Question: Where does the Bi/3 in the thermal time constant of a cooled slab come from?

I have an alumina substrate, 2 mm thick. Its back face is thermally insulated and its front face is wetted by a dielectric liquid bath. It starts at a uniform temperature 40 K above the bath, and I want to know how much of that excess is left after 10 s.

Treating the substrate as one lump at a single temperature gives the time constant ρcL/h. I have been told that the slowest time constant of the real slab is longer, by a factor 1 + Bi/3 to first order in the Biot number Bi = hL/k. Why does conduction inside the slab lengthen the time constant, why is the coefficient 1/3 and not 1/2 or 1, and how large can the error of the first-order formula be?

Answer

The short version: the time constant is the stored heat divided by the heat flow that leaves. The bath sees the surface temperature, while the stored heat follows the mean temperature. Heat flowing out through the slab needs a temperature drop, so the mean lies above the surface value. To first order in Bi this difference acts as a resistance L/(3k) in series with 1/h, and

τ = (ρcL/h) [1 + Bi/3 + O(Bi²)].

Here is the derivation, with a bound on the O(Bi²) term.

1. Premises and conventions

The slab fills 0 ≤ x ≤ L, where L is its full thickness. I assume:

(a) Heat flows along x alone, and there is no heat source after t = 0.
(b) The conductivity k, density ρ and specific heat c are positive constants.
(c) The face x = 0 is insulated.
(d) The face x = L loses the heat flux h(T − T_b) to the bath. The heat transfer coefficient h > 0 and the bath temperature T_b are constant.

Let θ = T − T_b be the excess temperature. Fourier's law and energy conservation give

ρc ∂θ/∂t = k ∂²θ/∂x²,
∂θ/∂x = 0 at x = 0,
−k ∂θ/∂x = hθ at x = L.

A time constant is the time in which an exponentially decaying solution falls by a factor e. The lumped value is called τ₀ = ρcL/h.

With ξ = x/L, running from 0 to 1, the equations become

∂θ/∂t = [k/(ρcL²)] ∂²θ/∂ξ²,
∂θ/∂ξ = 0 at ξ = 0,
∂θ/∂ξ = −Bi θ at ξ = 1.

The Biot number appears in the last line because multiplying the flux condition by L/k turns h into hL/k.

2. The decaying modes

Insert θ = X(ξ) exp(−t/τ). The time factor cancels, which leaves

X″ + λX = 0, X′(0) = 0, X′(1) = −Bi X(1), with λ = ρcL²/(kτ).

This is a regular Sturm–Liouville problem. Its eigenvalues λ are therefore real and simple, and its eigenfunctions are orthogonal and complete for square-integrable starting profiles. Every such profile is a sum of these modes, each with its own τ.

The eigenvalues are positive. To see this, multiply the equation by X, integrate over the slab, and integrate by parts:

λ ∫X² dξ = ∫X′² dξ − [X X′]₀¹ = ∫X′² dξ + Bi X(1)².

The right side is not negative. It could vanish only for a constant X with X(1) = 0, which is no mode at all. So write λ = μ² with μ > 0.

The condition X′(0) = 0 selects X = cos μξ. The condition at ξ = 1 then reads μ sin μ = Bi cos μ. Here cos μ cannot be zero, since sin μ would then be ±1 and the left side would not vanish. Dividing by cos μ gives

μ tan μ = Bi. (1)

From the definition of λ, each root has the time constant

τ = ρcL²/(kμ²). (2)

The slowest mode belongs to the smallest root. On 0 < μ < π/2 both μ and tan μ are positive and increasing, and their product runs from 0 to infinity. There is thus exactly one root μ₁ in this interval. For π/2 < μ ≤ π the tangent is negative or zero, so there is no root there, and the second root satisfies μ₂ > π. It follows that

τ₂/τ₁ = (μ₁/μ₂)² < 1/4.

Every other mode decays more than four times as fast as the slowest one. From here on, μ and τ without an index mean μ₁ and τ₁.

3. Why the lumped value is too short

Integrate the heat equation across the slab and use both face conditions. With ⟨θ⟩ for the average over the thickness,

ρcL d⟨θ⟩/dt = −h θ(L, t).

This energy balance follows from the premises without any approximation. In the slowest mode d⟨θ⟩/dt = −⟨θ⟩/τ, so

τ = τ₀ ⟨θ⟩/θ(L). (3)

The lumped model sets the mean equal to the surface value, which gives τ = τ₀. In the slowest mode, however, cos μξ falls from the insulated face to the wetted face, because 0 < μ < π/2. Its mean exceeds its surface value, and hence τ > τ₀ for every Bi > 0.

The ratio follows from ⟨cos μξ⟩ = (sin μ)/μ:

τ/τ₀ = (tan μ)/μ = Bi/μ². (4)

The second equality uses (1). Dividing (2) by τ₀ gives the same Bi/μ², so the energy balance and the eigenvalue agree.

4. The coefficient 1/3, with a bound on the remainder

We need 1/μ² as a function of Bi. Equation (1) can be written as

1/Bi = (cot μ)/μ.

The partial-fraction expansion of the cotangent, valid when μ is not a multiple of π, gives

(cot μ)/μ = 1/μ² − G(μ), G(μ) = 2 Σ 1/(n²π² − μ²), n = 1, 2, 3, …

Therefore 1/μ² = 1/Bi + G(μ). Multiply by Bi and use (4):

τ/τ₀ = 1 + Bi G(μ). (5)

No approximation has been made so far. The whole correction sits in G, evaluated at the root μ.

For 0 < μ < π/2 every term of G is positive and grows with μ. The two end values are

G(0) = (2/π²) Σ 1/n² = (2/π²)(π²/6) = 1/3,
G(π/2) = 4/π², because cot(π/2) = 0.

So G lies between these two values, and for every Bi > 0

1 + Bi/3 < τ/τ₀ < 1 + 4Bi/π². (6)

The first-order formula is thus a lower bound on the time constant.

The plot below shows τ/τ₀ from the numerical root of (1) between the two limits in (6); the ratio depends on Bi alone. At small Bi the slab curve runs along the first-order line, and it rises above that line as Bi grows. At Bi = 5 the first-order formula is too low by 7.9 % of the slab's time constant.

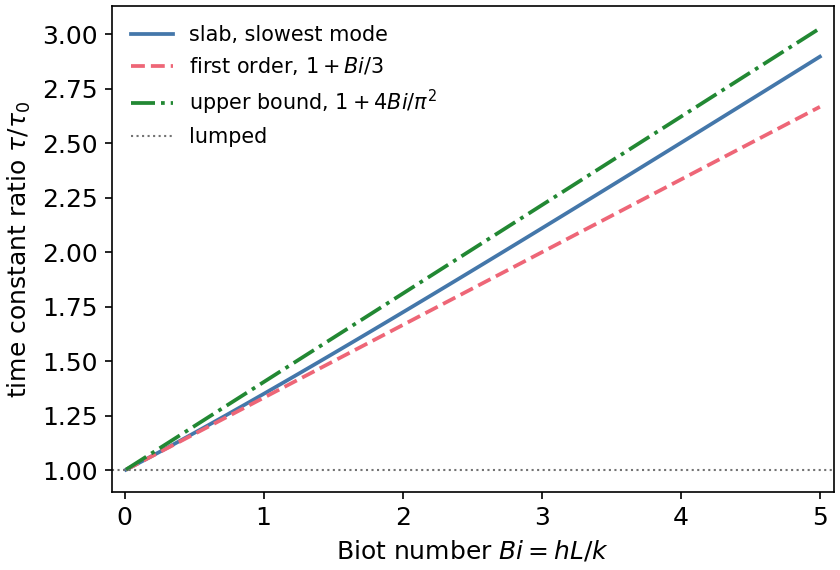

To get the order of the remainder, subtract 1/3 from G term by term:

G(μ) − 1/3 = 2 Σ [1/(n²π² − μ²) − 1/(n²π²)] = μ² H(μ),
H(μ) = 2 Σ 1/[n²π²(n²π² − μ²)].

H also increases with μ. At μ = π/2 it equals (G(π/2) − 1/3)/(π²/4), which I call K:

K = (4/π²)(4/π² − 1/3) = 0.0292.

Next, tan μ > μ on 0 < μ < π/2, since the two functions agree at 0 and the tangent has the larger slope. Hence μ² < μ tan μ = Bi. Putting these facts into (5) gives

0 < τ/τ₀ − 1 − Bi/3 < K Bi². (7)

This proves

τ = (ρcL/h) [1 + Bi/3 + O(Bi²)]. (8)

The coefficient of the next term comes out as well. As Bi → 0 we have μ → 0, and (4) gives μ²/Bi = μ/(tan μ) → 1. Moreover H(0) = (2/π⁴) Σ 1/n⁴ = (2/π⁴)(π⁴/90) = 1/45. The bracket in (8) therefore continues with Bi²/45.

A word on "relative error". Measured against the lumped value, the slab's time constant is longer by τ/τ₀ − 1 = Bi/3 + O(Bi²). Measured against the slab's own time constant, the lumped value is short by

1 − τ₀/τ = Bi/3 + O(Bi²).

The two definitions share the first-order term and differ at second order.

5. Why 1/3 and not 1/2 or 1

Multiply out (8), using τ₀ Bi = ρcL²/k:

τ = ρcL [1/h + L/(3k)] + τ₀ O(Bi²).

The heat capacity per area, ρcL, discharges through two resistances in series. The second one, L/(3k), can be found directly.

For small μ the mode has the shape cos μξ = 1 − μ²ξ²/2 + O(μ⁴), so its leading departure from uniformity is a parabola. The same parabola results when every layer cools at one common rate s = −∂θ/∂t. The flux at position x then carries the heat released between the insulated face and x, so it equals ρcsx. Fourier's law gives

−k ∂θ/∂x = ρcsx.

Integrating from x to L,

θ(x) − θ(L) = ρcs (L² − x²)/(2k).

The flux leaving the slab is q = ρcsL. Between the insulated face and the wetted face the temperature drop is

θ(0) − θ(L) = qL/(2k).

The mean drop, which matters for the stored heat, is

⟨θ⟩ − θ(L) = (q/(2kL)) (L² − L²/3) = qL/(3k).

These results separate the three candidate coefficients:

• 1 would apply if all the heat crossed the full thickness. Here it is released throughout the slab.
• 1/2 belongs to the temperature of the insulated face.
• 1/3 belongs to the mean temperature, and by (3) this mean sets the time constant.

6. From the time constant to the remaining temperature

You start from a uniform excess θ₀, so we also need the weight of the slowest mode. Expand the starting profile in the modes Xₙ = cos μₙξ. Orthogonality gives the coefficients θ₀⟨Xₙ⟩/⟨Xₙ²⟩, and averaging over the thickness gives

⟨θ⟩/θ₀ = Σ Mₙ exp(−t/τₙ), Mₙ = ⟨Xₙ⟩²/⟨Xₙ²⟩.

No Mₙ is negative, and Parseval's theorem applied to the constant function 1 gives Σ Mₙ = 1. Since no mode decays more slowly than the first,

M₁ exp(−t/τ) ≤ ⟨θ⟩/θ₀ ≤ exp(−t/τ). (9)

The lower limit keeps the first term alone. The upper limit gives all terms the slowest decay.

The weight M₁ follows from two averages:

⟨X₁⟩² = (sin²μ)/μ² = 1 − μ²/3 + 2μ⁴/45 + O(μ⁶),
⟨X₁²⟩ = 1/2 + (sin 2μ)/(4μ) = 1 − μ²/3 + μ⁴/15 + O(μ⁶).

In the quotient the μ² terms cancel:

M₁ = 1 − μ⁴/45 + O(μ⁶) = 1 − Bi²/45 + O(Bi³).

To first order in Bi, the mean temperature therefore keeps the lumped form θ₀ exp(−t/τ), and the correction enters through τ alone.

Measured against θ₀ exp(−t/τ), the relative error of the lumped prediction grows with time. The ratio of the lumped prediction to θ₀ exp(−t/τ) is

exp[−(t/τ₀)(1 − τ₀/τ)],

which falls steadily with t because τ > τ₀.

7. If both faces are wetted

Suppose a plate of thickness 2L is cooled on both faces with the same h. Put x = 0 at its centre. By symmetry each mode is even or odd in x. An even mode has zero slope at the centre, so it obeys the equations above with L as the half-thickness.

An odd mode has the form sin μξ and must satisfy μ cos μ + Bi sin μ = 0. For 0 < μ ≤ π/2 the left side is positive, so its roots lie above π/2 and hence above μ₁. The slowest mode is even. Result (8) holds with L as half the plate thickness, also in Bi.

8. Numbers for your substrate

No measured properties enter here, so this is a model alumina substrate with assumed parameters: k = 20 W/(m K), ρ = 4000 kg/m³ and c = 800 J/(kg K). For the dielectric liquid I assume a constant h = 2000 W/(m² K). The thickness is your L = 2 mm, with one face insulated.

Biot number:
Bi = hL/k = 0.200

Lumped time constant:
τ₀ = ρcL/h = 3.200 s

First-order correction:
τ₀ Bi/3 = ρcL²/(3k) = 0.2133 s

Corrected time constant:
τ₀(1 + Bi/3) = 3.413 s

For comparison, solving (1) numerically gives μ = 0.43284, and (2) then gives τ = 3.416 s. Relative to the lumped value the increase is 6.75 %, against Bi/3 = 6.67 %.

Now the mean excess left after 10 s, from a uniform start at 40 K above the bath:

• Lumped, with τ₀: 1.757 K
• First-order corrected, with τ₀(1 + Bi/3): 2.137 K
• Slab model, from the limits (9) with the numerical root: between 2.140 K and 2.142 K

For this model substrate, the lumped estimate of the remaining mean excess is too low by 17.9 % of the lower limit.